# Tunnelling front in a bilayer gate stack: how the threshold shift responds

## Premises and conventions

Stack, from channel to gate: InGaAs channel, trap-free interlayer of thickness $t_{IL}$, Al2O3 layer of thickness $t_{HK}$, metal gate. Depth $x$ is counted from the interlayer/Al2O3 boundary towards the gate, so $0\le x\le t_{HK}$.

- The Al2O3 layer holds electron traps of uniform density $N$ (per volume). They are neutral when empty, carry $-q$ when filled ($q>0$), and are all empty at $t=0$.
- Electrons come from the channel by tunnelling. The capture time at depth $x$ is
$$\tau(x)=\tau_0\exp\!\left(\frac{t_{IL}}{l_{IL}}+\frac{x}{l_{HK}}\right).$$
Each length $l$ is the thickness over which the capture time grows by a factor $e$.
- Sharp filling: a trap is empty for $t<\tau(x)$ and filled for $t\ge\tau(x)$. The last section replaces this rule.
- No emission during stress or readout. Trapped charge does not alter $\tau(x)$.
- Threshold is read at fixed surface potential and fixed electric displacement at the channel.

## The law

**Front.** Setting $\tau(x_f)=t$ gives
$$x_f=l_{HK}\Lambda,\qquad \Lambda=\ln\frac{t}{\tau_0}-\frac{t_{IL}}{l_{IL}} .$$
If this value is negative, no trap is filled and $x_f=0$. If it exceeds $t_{HK}$, all traps are filled and $x_f=t_{HK}$.

**Threshold shift.** Let $D(x)$ be the displacement component pointing from gate to channel, and $D_s$ its value at the channel. Gauss's law gives $D=D_s$ in the interlayer and
$$D(x)=D_s+qN\min(x,x_f)$$
in the Al2O3. The gate must supply the extra voltage drop:
$$\Delta V_{th}=\frac{qN}{\varepsilon_{HK}}\left[\int_0^{x_f}x\,dx+x_f(t_{HK}-x_f)\right]
=K\left(t_{HK}x_f-\frac{x_f^2}{2}\right),\qquad K=\frac{qN}{\varepsilon_{HK}} .$$
Here $\varepsilon_{HK}$ is the absolute permittivity. Trapped electrons give a positive shift.

**Two tools for predictions.** The slope is
$$\frac{d\Delta V_{th}}{dx_f}=K(t_{HK}-x_f)\ge 0 .$$
For a front that moves from $x_1$ to $x_2$ in an unchanged layer, the finite change is
$$\Delta V_{th}(x_2)-\Delta V_{th}(x_1)=K(x_2-x_1)\left(t_{HK}-\frac{x_1+x_2}{2}\right).$$
The bracket is the mean distance from the newly filled traps to the gate: their lever arm.

## Reference case

The numbers describe a model stack, not a measured film. Given: $t_{HK}$ = 5 nm and stress time $t$ = 1000 s. Assumed:

- interlayer thickness $t_{IL}$ = 0.5 nm
- capture lengths $l_{IL}$ = 0.1 nm and $l_{HK}$ = 0.12 nm
- time prefactor $\tau_0$ = 10⁻¹⁰ s
- trap density $N$ = 5 × 10¹⁸ cm⁻³
- relative permittivity of the Al2O3 layer: 9

Results:

- $\Lambda$ = 24.9, hence $x_f$ = 2.99 nm. The front is inside the layer.
- $\Delta V_{th}$ = 105 mV. Call this value $V_0$, and the front position $x_0$.
- The first trap fills at $\tau(0)$ = 1.48 × 10⁻⁸ s, the last at $\tau(t_{HK})$ = 1.85 × 10¹⁰ s.

## Question

One item is changed at a time; everything else, including $\tau_0$ and the capture lengths unless named, stays as in the reference case. Predict the sign and size of the change in $\Delta V_{th}$ after the stress, and the time needed to reach the old shift $V_0$:

1. The interlayer is 0.2 nm thicker.
2. The stress lasts ten times longer.
3. The Al2O3 layer is thinned to 4 nm, then to 2.5 nm.
4. The trap density is doubled.
5. The tunnelling barrier in the Al2O3 is raised by a factor 1.1.
6. The interlayer permittivity is doubled.

## Change 1: thicker interlayer

**Reasoning.** Every electron crosses the interlayer first, so every capture time grows by the same factor. The front lags and the shift falls. Added interlayer $d$ pulls the front back by
$$a=l_{HK}\frac{d}{l_{IL}} .$$
The slope predicts a loss of about $K(t_{HK}-x_0)a$. The true loss is larger, because the traps given up lie closer to the channel than $x_0$ and have longer lever arms.

**Calculation.** The front retreats by $a$ = 0.240 nm. The slope estimate of the loss is 4.84 mV. The finite change is
$$\delta V=-Ka\left(t_{HK}-x_0+\frac a2\right),$$
which is −5.13 mV.

The time to reach $V_0$ follows from the common delay factor:
$$\frac{t'}{t}=e^{d/l_{IL}} ,$$
here 7.39. This factor contains neither $N$ nor $\varepsilon_{HK}$ nor the chosen shift. A change of 4.87 % in voltage thus corresponds to a severalfold change in time: the logarithm in $x_f$ compresses time into depth.

## Change 2: ten times longer stress

**Reasoning.** The front advances, so the shift grows. A factor in time becomes an added length:
$$w=l_{HK}\ln 10 .$$
As long as the front stays inside the layer, each further decade fills the same number of traps per area, $Nw$. These traps lie nearer to the gate, so each such decade adds less voltage than the one before.

**Calculation.** The front advances by $w$ = 0.276 nm. The gain in the first added decade is
$$G_1=Kw\left(t_{HK}-x_0-\frac w2\right),$$
which is 5.19 mV. For the second added decade, replace $x_0$ by $x_0+w$:
$$G_2=G_1-Kw^2,$$
which is 4.43 mV. The front is still inside the layer after both decades.

Consequence for projection: a straight line in $\log t$, fitted to one decade and extended, overestimates the shift of this model. At $n$ decades beyond the reference stress time, the fitted first decade included and the front still inside the layer, the line with gain $G_1$ per decade is too high by
$$Kw^2\,\frac{n(n-1)}{2}.$$
The time needed to reach $V_0$ is unchanged, since a longer stress does not alter the curve.

## Change 3: thinner Al2O3

**Reasoning, first thinning.** The capture times are held fixed, so the front stays at $x_0$ as long as the new thickness exceeds $x_0$. The trapped charge is the same, but every trapped electron is closer to the gate by the same distance $\delta$. The shift falls by charge per area times $\delta/\varepsilon_{HK}$.

**Calculation.** The new thickness 4 nm exceeds $x_0$. The change is
$$\delta V=-K x_0\,\delta,$$
which is −30.1 mV.

Can the old shift still be reached by waiting? With all traps filled, a layer of thickness $t'_{HK}$ gives
$$V_{max}=\frac{K t_{HK}'^{\,2}}{2},$$
here 80.4 mV. This is below $V_0$, so $V_0$ is not reached at any stress time.

**Reasoning, second thinning.** Now the old front position lies beyond the gate-side boundary. All traps are filled, and $x_f$ must be set to the new thickness.

**Calculation.** At 2.5 nm the last trap fills at 16.6 s, before the stress ends. The shift is 31.4 mV, a change of −74.0 mV.

Leaving $x_0$ in the formula gives a wrong value, too low by
$$\frac{K(x_0-t_{HK}')^2}{2},$$
here 1.22 mV. The error comes from counting traps beyond the gate-side boundary with a negative lever arm.

## Change 4: doubled trap density

**Reasoning.** The capture time of one trap does not depend on $N$, so the front stays. Twice the charge at the same places doubles the shift.

The time to reach $V_0$ needs more care. The front now has to deliver half of the old bracket $F(x)=t_{HK}x-x^2/2$. This function is concave and starts at zero, so $F(x_0/2)\ge F(x_0)/2$. The required front $x_*$ is therefore at most $x_0/2$, and
$$\frac{t_*}{t}\le e^{-x_0/(2l_{HK})},$$
here 3.85 × 10⁻⁶. Doubling the density costs far more than a factor 2 in lifetime.

**Calculation.** The change in shift is +105 mV. The front that gives $V_0$ solves $2K(t_{HK}x_*-x_*^2/2)=V_0$. The root inside the layer is
$$x_*=t_{HK}-\sqrt{t_{HK}^2-\frac{V_0}{K}} ,$$
which is 1.19 nm. Then
$$t_*=t\,e^{(x_*-x_0)/l_{HK}},$$
which is 3.01 × 10⁻⁴ s. The ratio $t_*/t$ is 3.01 × 10⁻⁷, below the bound.

## Change 5: higher barrier in the Al2O3

**Extra premise.** For a rectangular barrier of height $\phi$ and tunnelling mass $m$, the electron density in the barrier decays as $e^{-2\kappa x}$ with $\kappa=\sqrt{2m\phi}/\hbar$. With the capture rate proportional to this density,
$$l_{HK}=\frac{1}{2\kappa}=\frac{\hbar}{2\sqrt{2m\phi}} .$$
The mass, $\tau_0$ and the interlayer term are held fixed.

**Reasoning.** A higher barrier shortens $l_{HK}$. The front is $l_{HK}\Lambda$ with unchanged $\Lambda$, so it retreats and the shift falls. For a small relative rise $r$ of the barrier, $l_{HK}$ and $x_f$ shrink by the fraction $r/2$. The slope then gives a loss of about $K(t_{HK}-x_0)x_0r/2$, here 3.02 mV.

**Calculation.** With $b$ the barrier factor, the new front is $x_0/\sqrt b$ = 2.85 nm. The finite-change formula gives −2.91 mV.

To bring the front back to $x_0$, $\Lambda$ must grow by the factor $\sqrt b$. Hence
$$\frac{t'}{t}=e^{\Lambda(\sqrt b-1)},$$
here 3.38. In contrast to Change 1, this factor grows with $\Lambda$: a deeper front has passed through more of the altered barrier.

## Change 6: doubled interlayer permittivity

**Reasoning.** At threshold the displacement in the interlayer is $D_s$, with or without trapped electrons. The interlayer voltage drop is therefore the same before and after stress and cancels in the difference.

**Calculation.** The law for $\Delta V_{th}$ contains no interlayer permittivity, so the change is zero. The threshold voltage itself can change through the drop $D_st_{IL}/\varepsilon_{IL}$; its shift under stress does not. The result rests on unchanged capture times.

## Comparison

| Case | Front (nm) | Shift (mV) | Change (mV) | Time to reach $V_0$ (s) |
|---|---|---|---|---|
| Reference | 2.99 | 105 | 0 | 1000 |
| Thicker interlayer | 2.75 | 100 | −5.13 | 7390 |
| Ten times longer stress | 3.27 | 111 | 5.19 | 1000 |
| Al2O3 at 4 nm | 2.99 | 75.3 | −30.1 | not reached |
| Al2O3 at 2.5 nm | 2.5 | 31.4 | −74.0 | not reached |
| Doubled trap density | 2.99 | 211 | 105 | 3.01 × 10⁻⁴ |
| Higher Al2O3 barrier | 2.85 | 102 | −2.91 | 3380 |
| Doubled interlayer permittivity | 2.99 | 105 | 0 | 1000 |

The changes that alter the shift fall into three groups. Interlayer thickness, stress time and barrier move the front. Layer thickness changes the lever arm and the number of traps available. Trap density scales the charge behind a fixed front.

The plot below shows the sharp-filling shift against stress time for the reference stack and four of the altered stacks, with interlayer thickness 0.70 nm, doubled $N$, or $t_{HK}$ of 4 nm and 2.5 nm; all other parameters are those of the reference case. The thicker interlayer moves the whole curve to later times by one common factor, while doubled trap density raises it and brings the crossing with $V_0$ forward by several decades. Both thinned layers level off below $V_0$.

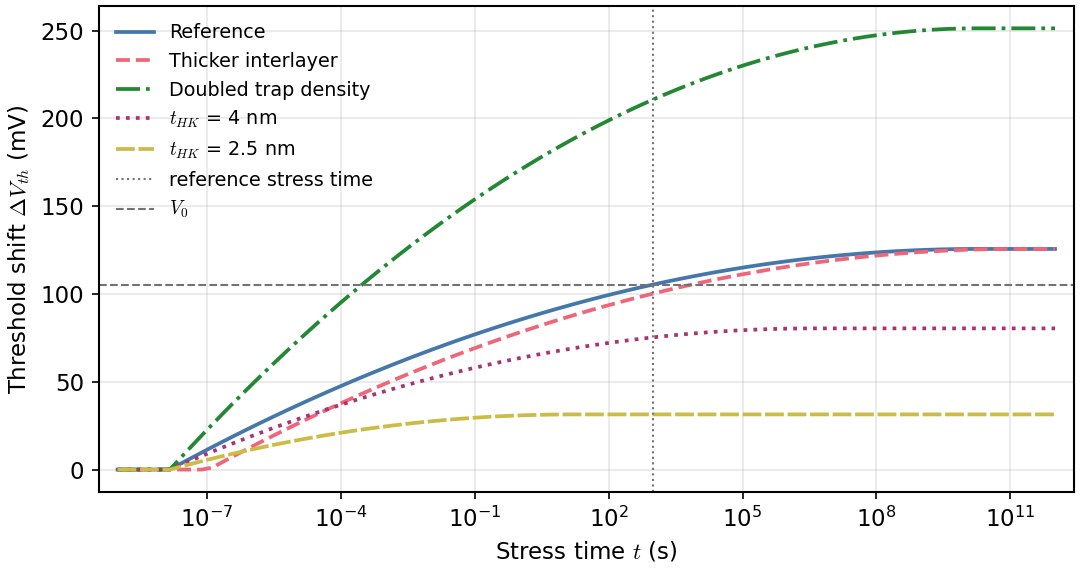

## Replacing sharp filling by random capture

**New rule.** Each trap captures at a random time $\tau(x)U$, where $U$ has the probability density $e^{-U}$ for $U>0$. The mean occupancy is then $1-e^{-t/\tau(x)}$.

**Reasoning.** Put $s=x/l_{HK}$ and $s_h=t_{HK}/l_{HK}$. A trap is filled when $U<e^{\Lambda-s}$, that is, when $s<S$ with $S=\Lambda-\ln U$. The occupancy equals the probability that $S>s$, so the sharp front is replaced by an average over fronts at $S$. The mean of $\ln U$ is $\Gamma'(1)=-\gamma$, with Euler's constant $\gamma$. The mean front thus lies deeper by $\gamma l_{HK}$, which raises the shift. The spread lowers it, because the bracket $F$ is concave.

**Calculation.** The mean of $\ln^2U$ is $\Gamma''(1)=\gamma^2+\pi^2/6$, so $S$ has variance $\pi^2/6$. Averaging $s_hS-S^2/2$ gives
$$\Delta V_{th}=K\left(t_{HK}X-\frac{X^2}{2}-\frac{\pi^2l_{HK}^2}{12}\right),\qquad X=x_f+\gamma l_{HK}.$$

This average also admits values of $S$ outside the layer. In units of $Kl_{HK}^2$, the resulting error is at most
$$e^{\Lambda-s_h}+e^{-T}\left(\frac{s_h}{T}+\frac1{T^2}\right),\qquad T=e^{\Lambda}.$$
The first term is 5.41 × 10⁻⁸; the second carries the factor $e^{-T}$ with $T$ = 6.74 × 10¹⁰. The sharp-filling shift $V_0$ is 728 in these units.

For the reference case, random capture changes the shift by +1.26 mV. Two predictions carry over without change. Doubling $N$ still doubles the shift, since the average is linear in $N$. A thicker interlayer still multiplies the time to any given shift by $e^{d/l_{IL}}$, since time and interlayer thickness enter through $\Lambda$ alone.